Dear Marta,

A blocked, void-free copper line ends up with a straight stress profile, and the stress at its cathode end contains no diffusivity. Three nodes and two links suffice to show both facts without approximation. I solve that model in full, put numbers into it for a line cooled from its anneal, and then set it beside the continuous line.

CONVENTIONS

The line has length L and uniform cross-section. The coordinate x runs from the cathode end (x = 0), where electrons enter, to the anode end (x = L). The stress s is hydrostatic, with tension positive. The charge e and the current density j are positive magnitudes. The electron wind pushes atoms towards the anode with the net force e|Z*|ρj per atom, where ρ is the resistivity and Z* the effective charge number. With Ω the volume per atom, I define

G = e|Z*|ρj/Ω,  g = GL/2.

G is a stress gradient and g is a stress. Both ends are blocked: no atom enters or leaves. When the current is switched on, the line carries the uniform stress s₀. Temperature, j, ρ, Z* and Ω are uniform and constant, and no void forms.

WHERE s₀ COMES FROM

Let the line be stress-free at the anneal temperature Tₐ and then cool to the test temperature T inside a rigid enclosure that sticks to it on all sides. Copper would shrink more than the enclosure, so it is held stretched by the same strain in all three directions:

ε = (α_Cu − α_enc)(Tₐ − T).

For a cubic crystal under equal strain along its three axes, each normal stress is C₁₁ε + 2C₁₂ε, and the shear stresses vanish. An equal triaxial strain looks the same from every direction, so grains of every orientation carry the same stress:

s₀ = (C₁₁ + 2C₁₂)(α_Cu − α_enc)(Tₐ − T).

The compiled values for copper are C₁₁ = 168.3 GPa and C₁₂ = 121.2 GPa (Blaschke, room temperature) and α_Cu = 16.5 ppm/K (Kaye and Laby Online, NPL, 293 K). I hold them constant over the cooling interval and treat the response as elastic. With an assumed enclosure expansion of 3 ppm/K, an anneal at 473 K and a test at 423 K, the model gives

s₀ = 277 MPa.

The same enclosure fixes how stress responds to atoms. Suppose extra atoms settle so that they would expand the free metal equally in three directions, by a volume fraction δ. The enclosure denies that expansion, and the stress changes by −Bδ, with the bulk modulus

B = (C₁₁ + 2C₁₂)/3 = 137 GPa.

Removing atoms therefore raises the tension. I take this law as linear, with the same B everywhere.

THE THREE-NODE LINE

Put nodes at x = 0, L/2 and L, with stresses s₁, s₂ and s₃. Each node represents the metal nearest to it, so the nodes own ¼, ½ and ¼ of the line's volume. Two links, each of length L/2, join them. Link a, on the cathode side, has the effective diffusivity Dₐ, averaged over the cross-section; link b, on the anode side, has D_b. A single link would already give the end stresses, but it has room for one diffusivity alone. With two links we can make the halves of the line as different as we like.

Tension lowers the chemical potential of an atom by Ωs. The force per atom towards the anode on link a is thus the wind force minus Ω(s₁ − s₂)/(L/2). Multiply by the mobility Dₐ/(k_BT) and by the atomic density 1/Ω, and the flux towards the anode is

Jₐ = [2Dₐ/(k_BT L)] (g − s₁ + s₂),

and in the same way

J_b = [2D_b/(k_BT L)] (g − s₂ + s₃).

Now count atoms. The cathode node loses Jₐ, the middle node gains Jₐ and loses J_b, and the anode node gains J_b. Dividing by the owned volumes and applying the linear stress law gives

ds₁/dt = p(g − s₁ + s₂)
ds₂/dt = ½[q(g − s₂ + s₃) − p(g − s₁ + s₂)]
ds₃/dt = −q(g − s₂ + s₃)

with the two link rates

p = 8DₐBΩ/(k_BT L²),  q = 8D_bBΩ/(k_BT L²).

Add the three equations with the weights ¼, ½ and ¼. Everything on the right cancels, so

¼s₁ + ½s₂ + ¼s₃ = s₀ at all times.

This is conservation of atoms, written as a statement about the mean stress.

THE STEADY STATE

In the steady state ds₁/dt = 0. Because p is positive, the bracket it multiplies must vanish; because q is positive, so must the other. Hence

s₁ − s₂ = g,  s₂ − s₃ = g.

The diffusivities have now left the problem. Insert s₁ = s₂ + g and s₃ = s₂ − g into the conserved mean: the two g terms cancel and s₂ = s₀. Therefore

s₁ = s₀ + GL/2,  s₂ = s₀,  s₃ = s₀ − GL/2.

The two ingredients do separate jobs. Zero flux sets the slope, and conservation sets the height. A mobility multiplies the whole driving force on its link, so it can change how fast that force is used up but not the stress difference at which it is zero. The argument also survives a diffusivity that changes with stress or time, provided it stays positive and bounded away from zero.

NUMBERS FOR YOUR LINE

Take L = 50 µm and j = 10¹⁰ A/m². I assume ρ = 3 × 10⁻⁸ V m/A, |Z*| = 1 and Ω = 0.012 nm³ for the model line. Then

G = 4.01 MPa/µm,  g = 100 MPa,

and the steady stresses are

cathode: 377 MPa
middle: 277 MPa
anode: 177 MPa.

The anode end is still in tension here, because s₀ is larger than g. The current has not made that end compressive; it has relieved part of the tension left by cooling.

HOW THE LINE GETS THERE

The transient shows what the diffusivities do control. Measure the unfinished part of each stress difference by

u = s₁ − s₂ − g,  v = s₂ − s₃ − g.

Subtracting neighbouring node equations gives

du/dt = −(3/2)pu + ½qv
dv/dt = ½pu − (3/2)qv.

For constant p and q, trial solutions proportional to exp(−λt) require

λ² − (3/2)(p + q)λ + 2pq = 0,

so the two decay rates are

λ₊ = {3(p + q) + √[9(p − q)² + 4pq]}/4
λ₋ = {3(p + q) − √[9(p − q)² + 4pq]}/4.

The root is real, and the sum and product of the rates are positive. Both rates are therefore positive, and every start with the mean s₀ leads to the one steady state found above.

For the uniform start, s₁ − s₀ − g equals −g at t = 0 and has the initial slope pg. These two conditions fix the two amplitudes:

s₁(t) = s₀ + g{1 − [(λ₊ − p)exp(−λ₋t) + (p − λ₋)exp(−λ₊t)]/(λ₊ − λ₋)}.

To make the point numerically, let one half of the line have the assumed diffusivity 10⁻¹⁷ m²/s and the other half 10⁻¹⁸ m²/s. In case A the fast half is at the cathode; in case B it is at the anode. Exchanging p and q leaves λ₊ and λ₋ unchanged, so both cases have the same pair of decay times, 1/λ₊ = 7.32 × 10⁴ s and 1/λ₋ = 8.43 × 10⁵ s. The amplitudes differ. The cathode stress is

after 10⁵ s: A 328.1 MPa, B 287.0 MPa
after 10⁶ s: A 365.9 MPa, B 346.1 MPa
after 10⁷ s: A 377.4 MPa, B 377.4 MPa
steady state: A and B 377.4 MPa.

At the first time case A is ahead, because its cathode node is drained through the fast link. At the last time the cathode stress lies below its steady value by the fraction 7.0 × 10⁻⁷ in case A and 1.9 × 10⁻⁶ in case B. The cathode stress starts to rise at the rate pg, which contains both the diffusivity of link a and the driving force; its total rise is g, which contains no diffusivity.

The two curves of cathode stress part on the way up and meet again at the steady value of 377 MPa. They show s₁(t) for cases A and B, with time on a logarithmic axis, at L = 50 µm, j = 10¹⁰ A/m² and T = 423 K. Only the places of the two diffusivities, 10⁻¹⁷ m²/s and 10⁻¹⁸ m²/s, are exchanged between them.

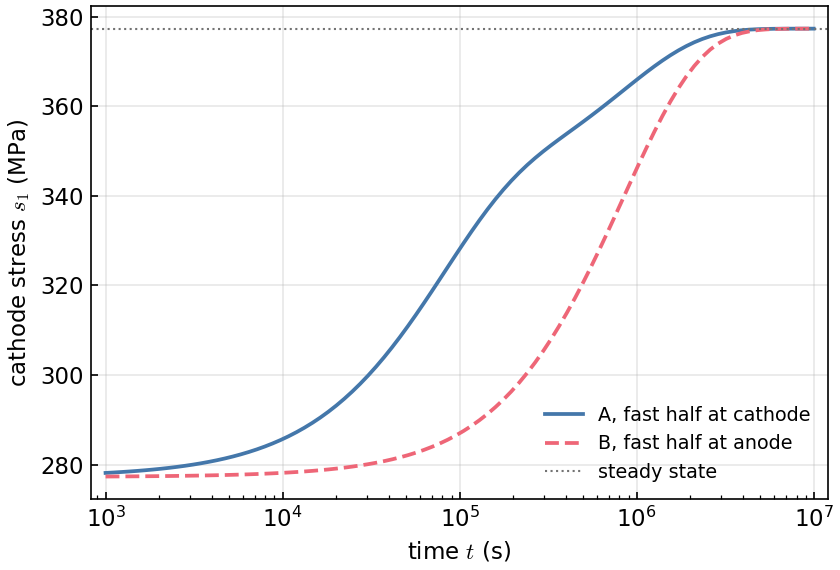

The model also tells you whether some node passes through a higher tension on the way. Both u and v start at −g. If u reaches zero while v is not positive, then du/dt = ½qv is not positive, so u cannot cross zero. The same holds for v with the roles exchanged. Hence u and v stay at or below zero. Since ds₁/dt = −pu, the cathode stress climbs from s₀ towards s₀ + g without overshoot. Since ds₃/dt = qv, the anode stress falls.

For the middle node, v ≤ 0 means s₃ ≥ s₂ − g, and we have just found s₁ ≥ s₀. Conservation then gives

4s₀ = s₁ + 2s₂ + s₃ ≥ s₀ + 3s₂ − g,

so s₂ ≤ s₀ + g/3. The highest tension in the three-node history is thus the final cathode value. It is enough to compare that one number with a voiding threshold.

COMPARISON WITH THE CONTINUOUS LINE

Let the diffusivity D(x) now vary along the line in any way that keeps it positive. The flux towards the anode is

J = [D(x)/(k_BT)] (G + ds/dx).

In a steady state J is the same at every x. It vanishes at the blocked ends, so it vanishes everywhere, and ds/dx = −G. The profile is a straight line, s = s(0) − Gx. With uniform B and cross-section, conservation of atoms fixes its mean at s₀. The mean of the straight line is s(0) − GL/2, and so

s(x) = s₀ + G(L/2 − x).

At x = 0, L/2 and L this gives precisely s₁, s₂ and s₃. The agreement is no accident of the numbers. The weights ¼, ½, ¼ are those of the trapezoidal rule, which integrates a straight line without error, and the steady profile is a straight line. With n equal links instead of two, each link carries the stress drop GL/n, the trapezoidal mean lies GL/2 below the cathode value, and the peak is again s₀ + GL/2. Refining the mesh adds points to the line without moving it.

The transported matter agrees too. In the three-node model the cathode node, which owns the length L/4, loses the fraction g/B of its atoms, and the anode node gains as many. That is a slice of line of length

(L/4)(g/B) = GL²/(8B) = 9.14 nm.

In the continuous line the matter that crosses the midpoint is the integral of G(L/2 − x)/B from 0 to L/2, which is again GL²/(8B).

The time scale is where the two descriptions part. Take equal diffusivities, D, and write κ = DBΩ/(k_BT). The three-node formula then collapses to s₁ = s₀ + g[1 − exp(−pt)] with p = 8κ/L². In the continuous line, departures from the steady state obey diffusion with the constant κ and zero slope at both ends. Their slowest decaying shape is cos(πx/L), with the rate π²κ/L². The small model's rate is therefore 0.811 times the continuous one. Use the three nodes for the final stresses, and the continuous equation for the time to reach them.

WHAT YOU CAN DO WITH IT

First, the two end stresses separate the thermal part from the electrical part:

s(0) + s(L) = 2s₀,  s(0) − s(L) = GL.

The sum returns the cooling stress at the test temperature. The difference returns |Z*|ρ = Ω[s(0) − s(L)]/(ejL), with no diffusivity needed.

Second, cooling stress uses up part of the allowance for current. Suppose a void forms when the tension reaches s_c. The steady line remains void-free if s₀ + GL/2 < s_c, that is, if

jL < 2(s_c − s₀)Ω/(e|Z*|ρ).

For an assumed s_c = 500 MPa the bound is 1.11 × 10⁴ A/cm, which at your current density means a length below 111 µm. Your line meets it. Without the cooling stress the same formula would allow 2.50 × 10⁴ A/cm.

Third, independence of diffusivity is not independence of temperature. Warming the line speeds up diffusion, which leaves the steady peak alone, but it also reduces s₀. At fixed ρ and Z* the model's peak falls by 5.54 MPa for each kelvin of warming. Two tests at different temperatures should be compared after subtracting their own s₀.

Fourth, be careful about what you call a change of diffusivity. If a different diffusion path in one half also has a different Z*, the driving force changes with it. Let the two links have the drops gₐ and g_b in place of g. Zero flux and conservation now give

s₁ = s₀ + (3gₐ + g_b)/4
s₂ = s₀ + (g_b − gₐ)/4
s₃ = s₀ − (gₐ + 3g_b)/4.

Doubling the force on the cathode half alone raises the cathode excess from g to 7g/4, while doubling the diffusivity there leaves it at g. If two lines with the same s₀, j, ρ, Ω and L settle at different cathode stresses, and the other premises hold, look for a difference in Z*, not in D.

Yours,
Henrik